# Ceiling on a hydroxide vapour pressure over an unoxidised metal

## Problem

A pure solid metal M stands in a gas of steam and hydrogen at temperature $T$. It forms the vapour $\mathrm{MO}_a\mathrm{H}_b$, which carries one metal atom per molecule, with $a>0$ and $b\ge 0$. Let

$$r=\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}},\qquad n=a-\frac b2 .$$

1. Find the equilibrium pressure of the vapour as a function of $r$ and $p_{\mathrm{H_2O}}$.
2. Find the values of $r$ at which the metal is stable against oxidation.
3. Show that for $n>0$ and a given steam pressure the vapour pressure over the metal is largest at the metal–oxide equilibrium ratio, and find this largest value.
4. Determine how the pressure continues over the oxide, and how the ceiling depends on temperature.
5. Evaluate the ceiling for $\mathrm{WO_2(OH)_2}$ over W at the W/WO$_2$ boundary in a model with assumed reaction data.

## Premises and conventions

**P1.** The gases are ideal. With the standard pressure $p^\circ$ and the gas constant $R$, the chemical potential of gas $i$ is
$$\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ}.$$

**P2.** The metal and its oxides are pure solids of fixed composition. Their chemical potentials are functions of $T$ alone, so their activities equal one.

**P3.** The pressures $p_{\mathrm{H_2O}}$ and $p_{\mathrm{H_2}}$ are those of the gas in equilibrium with the surface. Both are positive.

**P4.** The condensed phases admitted are M and a finite set of oxides $\mathrm{MO}_z$ with $z>0$. "Unoxidised" means that the formation of none of these oxides from M lowers the Gibbs energy. The boundary, where this change is zero for some oxide, belongs to the unoxidised range.

The dimensionless pressures are written

$$v=\frac{p_{\mathrm{MO}_a\mathrm{H}_b}}{p^\circ},\qquad w=\frac{p_{\mathrm{H_2O}}}{p^\circ},\qquad h=\frac{p_{\mathrm{H_2}}}{p^\circ},$$

so that $r=w/h$.

## Solution to part 1: the pressure law

**Balancing the reaction.** Let one molecule of vapour form from one atom of M, $\nu_w$ molecules of steam and $\nu_h$ molecules of hydrogen. Conservation of oxygen and of hydrogen requires

$$\nu_w=a,\qquad 2\nu_w+2\nu_h=b .$$

Hence $\nu_h=b/2-a=-n$, and the reaction is

$$\mathrm{M(s)}+a\,\mathrm{H_2O}+\left(\frac b2-a\right)\mathrm{H_2}\rightleftharpoons \mathrm{MO}_a\mathrm{H}_b\mathrm{(g)} .$$

A negative coefficient on the left denotes a product. For $n>0$, therefore, the reaction releases $n$ molecules of hydrogen per molecule of vapour.

**Equilibrium condition.** At fixed temperature and total pressure, an advance $d\xi$ of the reaction changes the Gibbs energy by

$$dG=\left[\mu_v-\mu_{\mathrm M}-a\mu_w+n\mu_h\right]d\xi .$$

At equilibrium $G$ is stationary with respect to $\xi$, so the bracket vanishes. Inserting P1 and P2 gives

$$\Delta G_v^\circ+RT\left(\ln v-a\ln w+n\ln h\right)=0,$$

where $\Delta G_v^\circ=\mu_v^\circ-\mu_{\mathrm M}-a\mu_w^\circ+n\mu_h^\circ$. With

$$K=\exp\left(-\frac{\Delta G_v^\circ}{RT}\right)$$

this becomes

$$v=K\,w^{a}h^{-n}.$$

**Introducing the ratio.** Since $h=w/r$,

$$v=K\,w^{a}\left(\frac{w}{r}\right)^{-n}=K\,r^{n}w^{a-n}.$$

The definition of $n$ gives $a-n=b/2$. The pressure law is therefore

$$\boxed{\,v=K\,r^{\,a-b/2}\,w^{\,b/2}\,}\tag{1}$$

The constant $K$ is dimensionless because each pressure is divided by $p^\circ$.

## Solution to part 2: the range of the unoxidised metal

The formation of an oxide $\mathrm{MO}_z$ is

$$\mathrm{M(s)}+z\,\mathrm{H_2O}\rightleftharpoons\mathrm{MO}_z\mathrm{(s)}+z\,\mathrm{H_2}.$$

Its Gibbs energy change in the given gas is

$$\Delta G_z=\Delta G_z^\circ+zRT\ln h-zRT\ln w=\Delta G_z^\circ-zRT\ln r .$$

By P4 the metal is unoxidised with respect to this oxide when $\Delta G_z\ge 0$. Since $zRT>0$, this is equivalent to

$$\ln r\le\frac{\Delta G_z^\circ}{zRT}.$$

With $K_z=\exp(-\Delta G_z^\circ/RT)$ the limit reads

$$r\le r_z,\qquad r_z=\exp\left(\frac{\Delta G_z^\circ}{zRT}\right)=K_z^{-1/z}.$$

The metal must satisfy this condition for each admitted oxide. Its range is therefore

$$\boxed{\,0<r\le r_*,\qquad r_*=\min_z K_z^{-1/z}\,}\tag{2}$$

The minimum exists because the set of oxides is finite. From here on, $z$ denotes the composition of an oxide that attains it. At $r=r_*$ the metal and this oxide coexist in equilibrium, since $\Delta G_z=0$ there.

## Solution to part 3: the ceiling

**Location.** Hold $w$ and $T$ fixed and vary $r$ by changing the hydrogen pressure. Taking the logarithm of (1) and differentiating gives

$$\left(\frac{\partial\ln v}{\partial\ln r}\right)_{w,T}=a-\frac b2=n .$$

For $n>0$ the pressure rises strictly with $r$. The comparison with the boundary value can also be written directly:

$$\frac{v(r_*)}{v(r)}=\left(\frac{r_*}{r}\right)^{n}\ge 1\qquad\text{for }0<r\le r_* .$$

Equality holds at $r=r_*$ and at no smaller ratio. Since $r_*$ belongs to the range (2), the value there is an attained maximum.

**Value.** Inserting $r_*=K_z^{-1/z}$ into (1) gives

$$\boxed{\,v_{\max}=K\,K_z^{-n/z}\,w^{b/2},\qquad n=a-\frac b2>0\,}\tag{3}$$

**The condition on $n$.** For $n=0$ the pressure is independent of $r$ at fixed $w$. For $n<0$ it falls as $r$ rises, so the boundary then gives the smallest pressure in the metal range. The sign of $n$ thus decides whether the boundary supplies a ceiling.

**A reaction for the ceiling.** Subtract $n/z$ times the oxidation reaction from the vapour reaction. The steam coefficient becomes $a-n=b/2$, and the hydrogen coefficient becomes $-n+n=0$. The result is

$$\frac nz\,\mathrm{MO}_z\mathrm{(s)}+\left(1-\frac nz\right)\mathrm{M(s)}+\frac b2\,\mathrm{H_2O}\rightleftharpoons\mathrm{MO}_a\mathrm{H}_b\mathrm{(g)}.\tag{4}$$

If $n>z$, the coefficient of M is negative and the metal is a product. The standard Gibbs energy of (4) is

$$\Delta G_c^\circ=\Delta G_v^\circ-\frac nz\,\Delta G_z^\circ .$$

Both solids have activity one, so equilibrium of (4) gives

$$v_{\max}=\exp\left(-\frac{\Delta G_c^\circ}{RT}\right)w^{b/2},$$

which agrees with (3). Hydrogen is absent from (4) because the coexistence of metal and oxide has already fixed its pressure at $h=w/r_*$.

**Other constraints on the gas.** The location of the maximum is the same if the hydrogen pressure, or the sum of the steam and hydrogen pressures, is held fixed instead.

- At fixed $h$, substitute $w=rh$ in (1). Then $v=K r^{a}h^{b/2}$, whose logarithmic slope in $r$ is $a>0$.
- At fixed $s=w+h$, substitute $w=sr/(1+r)$. Then
$$v=K\,r^n\left(\frac{sr}{1+r}\right)^{b/2},\qquad \frac{\partial\ln v}{\partial\ln r}=n+\frac{b}{2(1+r)} .$$

For $n>0$ and $b\ge0$ the second slope is also positive. In each case $v$ increases up to $r_*$.

## Solution to part 4: continuation and temperature

**Pressure over the oxide.** For $r>r_*$ the metal is no longer stable. Consider the range of $r$ above $r_*$ in which $\mathrm{MO}_z$ is the stable solid. Subtracting the oxidation reaction once from the vapour reaction gives

$$\mathrm{MO}_z\mathrm{(s)}+(a-z)\,\mathrm{H_2O}+(z-n)\,\mathrm{H_2}\rightleftharpoons\mathrm{MO}_a\mathrm{H}_b\mathrm{(g)} .$$

Its equilibrium constant is $K/K_z$, because the standard Gibbs energies subtract. Hence

$$v_{\mathrm{ox}}=\frac{K}{K_z}\,w^{a-z}h^{z-n}=\frac{K}{K_z}\,r^{\,n-z}\,w^{b/2}.\tag{5}$$

At the boundary $r_*^{-z}=K_z$, so

$$v_{\mathrm{ox}}(r_*)=\frac K{K_z}\,r_*^{\,n}\,K_z\,w^{b/2}=K r_*^{\,n}w^{b/2}=v_{\max}.$$

The two branches meet. On crossing the boundary, the logarithmic slope at fixed steam pressure drops from $n$ to $n-z$. Two cases follow for $n>0$:

- If $n\le z$, the pressure over the oxide does not exceed $v_{\max}$ in the range considered.
- If $n>z$, the pressure continues to rise over the oxide. Equation (3) is then the ceiling for the unoxidised metal, but not for the oxidised one.

**Temperature dependence.** Suppose the same oxide determines $r_*$ throughout a neighbourhood of $T$. The Gibbs–Helmholtz relation at the fixed standard pressure is

$$\frac{d}{dT}\left(\frac{\Delta G_c^\circ}{T}\right)=-\frac{\Delta H_c^\circ}{T^2}.$$

Differentiating $\ln v_{\max}=-\Delta G_c^\circ/RT+(b/2)\ln w$ at fixed $w$ therefore gives

$$\left(\frac{\partial\ln v_{\max}}{\partial T}\right)_w=\frac{\Delta H_c^\circ}{RT^2},\qquad \Delta H_c^\circ=\Delta H_v^\circ-\frac nz\,\Delta H_z^\circ .\tag{6}$$

The enthalpy that governs the ceiling is that of reaction (4). It contains the shift of the boundary ratio with temperature as well as the change of $K$.

## Solution to part 5: $\mathrm{WO_2(OH)_2}$ over W at the W/WO$_2$ boundary

**Exponents.** The molecule $\mathrm{WO_2(OH)_2}$ contains four oxygen atoms and two hydrogen atoms. Thus $a=4$, $b=2$ and $n=3$. For WO$_2$, $z=2$. The two reactions are

$$\mathrm{W(s)}+4\,\mathrm{H_2O}\rightleftharpoons\mathrm{WO_2(OH)_2(g)}+3\,\mathrm{H_2},$$

$$\mathrm{W(s)}+2\,\mathrm{H_2O}\rightleftharpoons\mathrm{WO_2(s)}+2\,\mathrm{H_2}.$$

The general results become

$$v=K r^3w,\qquad r_*=K_2^{-1/2},\qquad v_{\max}=K K_2^{-3/2}w .$$

Reaction (4) takes the form

$$\frac32\,\mathrm{WO_2(s)}+\mathrm{H_2O}\rightleftharpoons\mathrm{WO_2(OH)_2(g)}+\frac12\,\mathrm{W(s)} .$$

**Model data.** The model admits WO$_2$ as its sole condensed oxide. The standard reaction enthalpies and entropies below are assumed parameters, taken as independent of temperature. The pressures and ratios calculated from them are results of this model.

| Reaction | Assumed $\Delta H^\circ$ in kJ/mol | Assumed $\Delta S^\circ$ in J/(mol K) |
|---|---:|---:|
| Formation of the vapour from W | 60 | −45 |
| Formation of WO$_2$ from W | −90 | −65 |

The given conditions are a temperature of 1200 K, a steam pressure of 2000 Pa and a standard pressure of 10⁵ Pa.

**Equilibrium constants.** From $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$,

- $\Delta G_v^\circ$ = 114 kJ/mol, hence $K$ = 1.09 × 10⁻⁵;
- $\Delta G_2^\circ$ = −12 kJ/mol, hence $K_2$ = 3.33.

**Boundary.** The metal–oxide equilibrium ratio is $r_*=K_2^{-1/2}$ = 0.548. At the given steam pressure, the hydrogen pressure on the boundary is 3650 Pa. A higher hydrogen pressure lowers $r$ and places the gas in the metal range.

**Ceiling.** The largest pressure of $\mathrm{WO_2(OH)_2}$ over unoxidised W is

$$p_{\max}=p^\circ K r_*^3\,\frac{p_{\mathrm{H_2O}}}{p^\circ}=K r_*^3\,p_{\mathrm{H_2O}},$$

which gives **$p_{\max}$ = 0.00359 Pa**.

**Check on both sides of the boundary.** At the same steam pressure, equation (1) applies at half the boundary ratio and equation (5) at twice the boundary ratio:

| Ratio $r$ | Stable solid | $p_{\mathrm{H_2}}$ in Pa | $p_{\mathrm{WO_2(OH)_2}}$ in Pa |
|---|---|---:|---:|
| $r_*/2$ = 0.274 | W | 7300 | 4.49 × 10⁻⁴ |
| $r_*$ = 0.548 | W and WO$_2$ | 3650 | 0.00359 |
| $2r_*$ = 1.10 | WO$_2$ | 1820 | 0.00718 |

Halving the ratio divides the pressure by $2^3=8$, as the exponent $n=3$ requires. Doubling it multiplies the pressure by 2, because the exponent over the oxide is $n-z=1$. The boundary value is thus the maximum over the metal, while the pressure over WO$_2$ continues to rise.

The vapour pressure curve bends at $r_*$, where its slope on logarithmic axes drops from 3 over W to 1 over WO$_2$. The plot shows the equilibrium pressure of $\mathrm{WO_2(OH)_2}$ over the stable solid against $r$, with the temperature held at 1200 K and the steam pressure at 2000 Pa. To the left of the boundary the curve stays below $p_{\max}$, and to the right it rises above it.

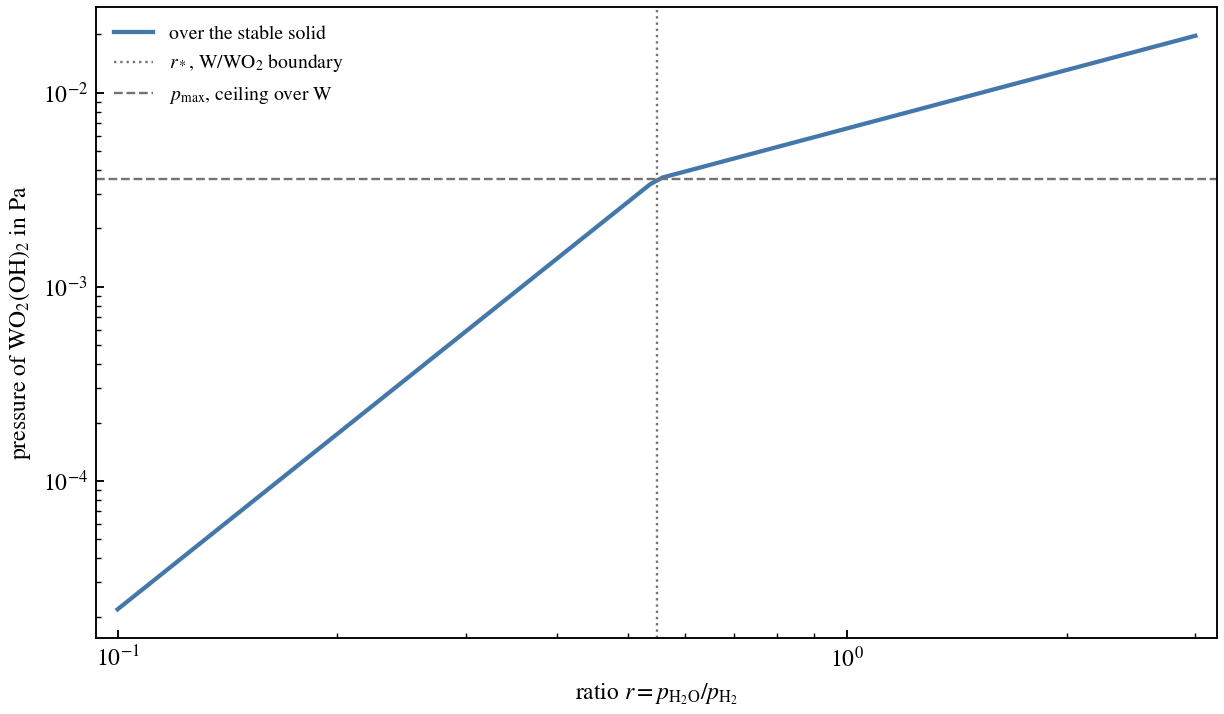

**Temperature.** Equation (6) gives $\Delta H_c^\circ=\Delta H_v^\circ-\frac32\Delta H_2^\circ$ = 195 kJ/mol. This value is positive, so in the model the ceiling at fixed steam pressure rises with temperature.